\section*{Phosphorus dose from a glass in 10 s: which change matters most?}

\subsection*{The question}

A phosphosilicate glass lies on undoped silicon and is annealed for 10 s at 1300 K. Phosphorus crosses the interface at a finite rate. I change one thing at a time and ask for the sign and size of the change in dose:
\begin{enumerate}
\item the anneal lasts twice as long;
\item the transfer coefficient is halved;
\item the diffusivity in silicon is doubled;
\item the equilibrium concentration set by the glass falls by a quarter;
\item the anneal is 20 K hotter.
\end{enumerate}
Finally I ask how long the anneal must last to recover the dose lost in change 2.

\subsection*{Premises and reference case}

I treat the silicon as a half-space $x>0$ with constant diffusivity $D$ and a fixed interface at $x=0$. The temperature is constant during the anneal. The dose $Q$ is the number of phosphorus atoms per area in the silicon, and flux into the silicon counts as positive. The glass holds $C_{\mathrm{eq}}$ constant, where $C_{\mathrm{eq}}$ is the silicon-side concentration at which net transfer stops. With surface concentration $C_s(t)$, the interface flux is
\begin{equation}
J=h\,(C_{\mathrm{eq}}-C_s)=-D\left.\frac{\partial C}{\partial x}\right|_{x=0}.
\end{equation}

For the model I assume $C_{\mathrm{eq}}=$ 0.2 nm$^{-3}$, $D=$ 10 nm$^2$/s and $h=$ 1.5 nm/s at the reference temperature. All doses below belong to this model. I give them in nm$^{-2}$, with $1\,\mathrm{nm^{-2}}=10^{14}\,\mathrm{cm^{-2}}$.

\subsection*{The dose}

I take the Laplace transform in time, with variable $p$. The bounded solution of the diffusion equation with zero initial concentration is $\bar C=A\,e^{-x\sqrt{p/D}}$. The interface condition gives
\begin{equation}
\sqrt{Dp}\,A=h\left(\frac{C_{\mathrm{eq}}}{p}-A\right),
\qquad
A=\frac{hC_{\mathrm{eq}}}{p\,(h+\sqrt{Dp})}.
\end{equation}
With $k=h/\sqrt D$, the transformed flux is therefore
\begin{equation}
\bar J=\sqrt{Dp}\,A=\frac{hC_{\mathrm{eq}}}{\sqrt p\,(\sqrt p+k)}.
\end{equation}
The inverse transform of $1/[\sqrt p(\sqrt p+k)]$ is $e^{k^2t}\operatorname{erfc}(k\sqrt t)$. I define
\begin{equation}
z=h\sqrt{t/D},\qquad E(z)=e^{z^2}\operatorname{erfc}(z),
\end{equation}
so that $J=hC_{\mathrm{eq}}E(z)$ and $C_s=C_{\mathrm{eq}}[1-E(z)]$.

Since $t=Dz^2/h^2$, integrating the flux over time gives
\begin{equation}
Q=\frac{C_{\mathrm{eq}}D}{h}\int_0^z 2uE(u)\,du
=\frac{C_{\mathrm{eq}}D}{h}\,F(z),
\qquad
F(z)=E(z)-1+\frac{2z}{\sqrt\pi}.
\end{equation}
The derivative $E'=2zE-2/\sqrt\pi$ confirms the integral, because it gives $F'=2zE$, and $F(0)=0$.

For the reference case $z=$ 1.50, the dose is 1.35 nm$^{-2}$, and the surface reaches 67.8\% of $C_{\mathrm{eq}}$. Ideal predeposition, with $C_s=C_{\mathrm{eq}}$ from the start, would give $Q_{\mathrm{id}}=2C_{\mathrm{eq}}\sqrt{Dt/\pi}$, here 2.26 nm$^{-2}$.

\subsection*{Prediction by reasoning}

\paragraph{Time.} More time means more dose, since $J>0$. To bound the gain I substitute $w=z+v$ in the integral for $\operatorname{erfc}$:
\begin{equation}
E(z)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-v^2-2zv}\,dv,
\qquad
zE(z)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-2y-y^2/z^2}\,dy .
\end{equation}
The first form falls with $z$ and the second rises. Hence $J$ falls with time, while $\sqrt t\,J$ rises. The falling flux gives $Q>tJ$. The rising product gives
\begin{equation}
Q=\int_0^t \frac{\sqrt{t'}J(t')}{\sqrt{t'}}\,dt'<\sqrt t\,J(t)\int_0^t\frac{dt'}{\sqrt{t'}}=2tJ .
\end{equation}
The logarithmic response to time is therefore confined:
\begin{equation}
s\equiv\frac{\partial\ln Q}{\partial\ln t}=\frac{tJ}{Q}=\frac{z^2E}{F},
\qquad \frac12<s<1 .
\end{equation}
Doubling the time multiplies the dose by a factor between $\sqrt2$ and 2.

\paragraph{Transfer and diffusion.} I write $\ln Q=\ln C_{\mathrm{eq}}+\ln D-\ln h+\ln F(z)$ and use $d\ln F/d\ln z=2s$. Then
\begin{equation}
\frac{\partial\ln Q}{\partial\ln h}=2s-1,\qquad
\frac{\partial\ln Q}{\partial\ln D}=1-s,\qquad
\frac{\partial\ln Q}{\partial\ln C_{\mathrm{eq}}}=1 .
\end{equation}
The first exponent lies between 0 and 1. Halving $h$ thus lowers the dose, but by less than half: slower transfer leaves $C_s$ lower, and the larger difference $C_{\mathrm{eq}}-C_s$ offsets part of the loss.

The second exponent lies between 0 and $1/2$. Doubling $D$ raises the dose by a factor below $\sqrt2$. Faster diffusion drains the surface, so $C_s$ falls and the interface flux rises.

\paragraph{Equilibrium concentration.} The dose is proportional to $C_{\mathrm{eq}}$ at fixed $h$, $D$ and $t$. It falls by a quarter, and $C_s/C_{\mathrm{eq}}$ stays the same.

\paragraph{Temperature.} I let $D$ and $h$ follow Arrhenius laws with assumed activation energies $E_D=$ 3.5 eV and $E_h=$ 2.5 eV, and I assume that $C_{\mathrm{eq}}$ does not change with temperature. The local activation energy of the dose at fixed time is
\begin{equation}
E_Q=(1-s)E_D+(2s-1)E_h
=(2-2s)\frac{E_D}{2}+(2s-1)E_h .
\end{equation}
The two weights in the last form are positive and add to 1. So $E_Q$ lies between $E_D/2$ and $E_h$, and the dose rises with temperature. In the reference case $E_Q=$ 2.07 eV, which is below both $E_D$ and $E_h$.

\subsection*{A sharper estimate, and its side}

At the reference point the exponents are $s=$ 0.713 for time, 0.427 for $h$ and 0.287 for $D$. Holding them fixed gives power-law estimates: $2^{s}$ for doubled time, $2^{-(2s-1)}$ for halved $h$ and $2^{1-s}$ for doubled $D$. For the temperature change I hold $E_Q$ fixed.

I can also tell on which side these estimates err. With $v=e^a$, $u=e^b$ and $\beta=\ln z$,
\begin{equation}
F=\frac{4}{\sqrt\pi}\int_{-\infty}^{\beta}\!db\int_{-\infty}^{\infty}\!da\;
\exp\left(2b+a-e^{2a}-2e^{a+b}\right).
\end{equation}
The exponent is jointly concave in $a$ and $b$, and the condition $b\le\beta$ defines a convex set in $(a,b,\beta)$. Pr\'ekopa's theorem states that integrating a jointly log-concave function over some of its variables leaves a log-concave function of the others. Hence $\ln F$ is concave in $\ln z$.

The other terms of $\ln Q$ are linear in the logarithms of the parameters, and $\ln z$ is linear in them too. So $\ln Q$ is concave along every straight line in these logarithms. A power-law estimate is a tangent to this concave function and cannot lie below the full result. It can overstate a gain and understate a loss. The same holds for temperature, because $\ln D$ and $\ln h$ are linear in $1/T$.

\subsection*{Calculation}

I now insert each changed parameter in the full expression for $Q$. The factors are relative to the reference dose.

\begin{center}
\begin{tabular}{lccccc}
\hline
Change & Bounds & Power law & Full factor & $Q$ (nm$^{-2}$) & $C_s/C_{\mathrm{eq}}$\\
\hline
$t$ doubled & $\sqrt2$ to 2 & 1.640 & 1.614 & 2.182 & 0.757\\
$h$ halved & $1/2$ to 1 & 0.744 & 0.697 & 0.942 & 0.493\\
$D$ doubled & 1 to $\sqrt2$ & 1.220 & 1.200 & 1.622 & 0.588\\
$C_{\mathrm{eq}}$ down by $1/4$ & $3/4$ & 0.750 & 0.750 & 1.014 & 0.678\\
$T$ up by 20 K & 1.267 to 1.402 & 1.323 & 1.321 & 1.787 & 0.703\\
\hline
\end{tabular}
\end{center}

Every sign agrees with the reasoning, and every full factor respects its bounds. Doubling the time adds 61.4\% to the dose. Halving $h$ removes 30.3\%, and doubling $D$ adds 20.0\%. The hotter anneal adds 32.1\%. It also brings the surface closer to $C_{\mathrm{eq}}$, because $E_h>E_D/2$ makes $z$ grow with temperature.

\subsection*{Why I do not use the long-time rule here}

Subtracting $Q$ from the ideal dose gives
\begin{equation}
Q_{\mathrm{id}}-Q=\frac{C_{\mathrm{eq}}D}{h}\,[1-E(z)]=\frac{D}{h}\,C_s .
\end{equation}
Dropping $e^{-v^2}$ from the integral for $E$ shows that $E<1/(z\sqrt\pi)$, so $E$ vanishes at long times. The shortfall then approaches the constant $C_{\mathrm{eq}}D/h$, here 1.33 nm$^{-2}$. After 10 s it is 0.905 nm$^{-2}$, and after twice that time 1.01 nm$^{-2}$.

If I subtracted the full constant at 10 s, I would understate the dose by $(C_{\mathrm{eq}}D/h)E$. The reference dose would come out as 0.923 nm$^{-2}$. With $h$ halved, the rule would give −0.410 nm$^{-2}$, a negative dose. I therefore take the response to $h$ from the full expression.

\subsection*{Recovering the dose after halving $h$}

First I find bounds for the recovery time $t_r$. Halving $h$ lowers the dose, so $t_r$ exceeds 10 s. Next I double the time as well, which keeps $ht$ fixed and lowers $z$. The dose can be written as
\begin{equation}
Q=C_{\mathrm{eq}}\,h\,t\,\frac{F(z)}{z^2},
\end{equation}
and $F/z^2$ falls with $z$, since $d\ln F/d\ln z=2s<2$. Doubling the time therefore more than restores the dose, and $t_r$ is shorter than twice the original time.

For the value I equate the dose at $h/2$ with the reference dose, whose argument is $z_0$:
\begin{equation}
F(z_r)=\tfrac12F(z_0),\qquad t_r=\frac{4Dz_r^2}{h^2}.
\end{equation}
The root is $z_r=$ 0.942, which gives $t_r=$ 15.8 s.

\subsection*{Answer}

The definition of $E_Q$ gives $\partial\ln Q/\partial\ln T=E_Q/(k_BT)$, which is 18.5 in the reference case. For equal small relative changes there, the dose responds most to temperature, then to $C_{\mathrm{eq}}$, then to time, then to $h$, and least to $D$. The order of the last two depends on $s$: transfer outweighs diffusion when $2s-1>1-s$, that is, when $s>2/3$. In the limit $z\to0$, $s$ tends to 1 and the dose becomes $C_{\mathrm{eq}}ht$, independent of $D$. In the limit $z\to\infty$, $s$ tends to $1/2$ and the response to $h$ vanishes.

At what $z$ does the dose begin to respond more to $D$ than to $h$? The exponents for time, transfer and diffusion are plotted against $z=h\sqrt{t/D}$, which alone determines them. The curves for $h$ and $D$ cross at $z=$ 2.15, above the reference value of 1.50, while the exponent for time stays above both.

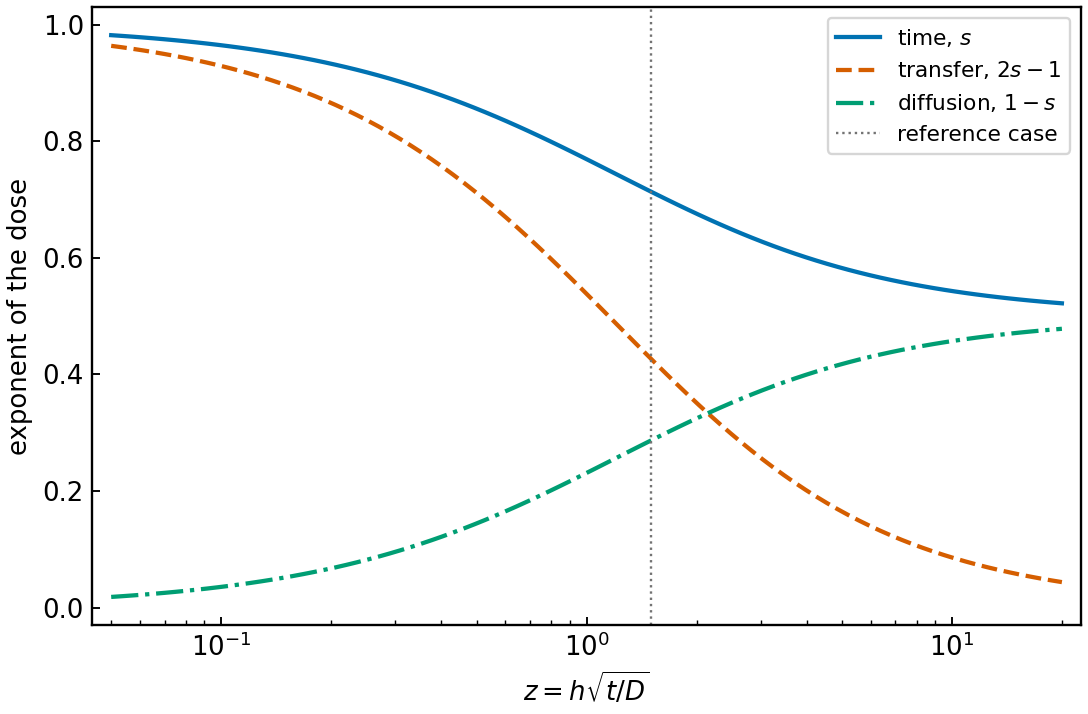

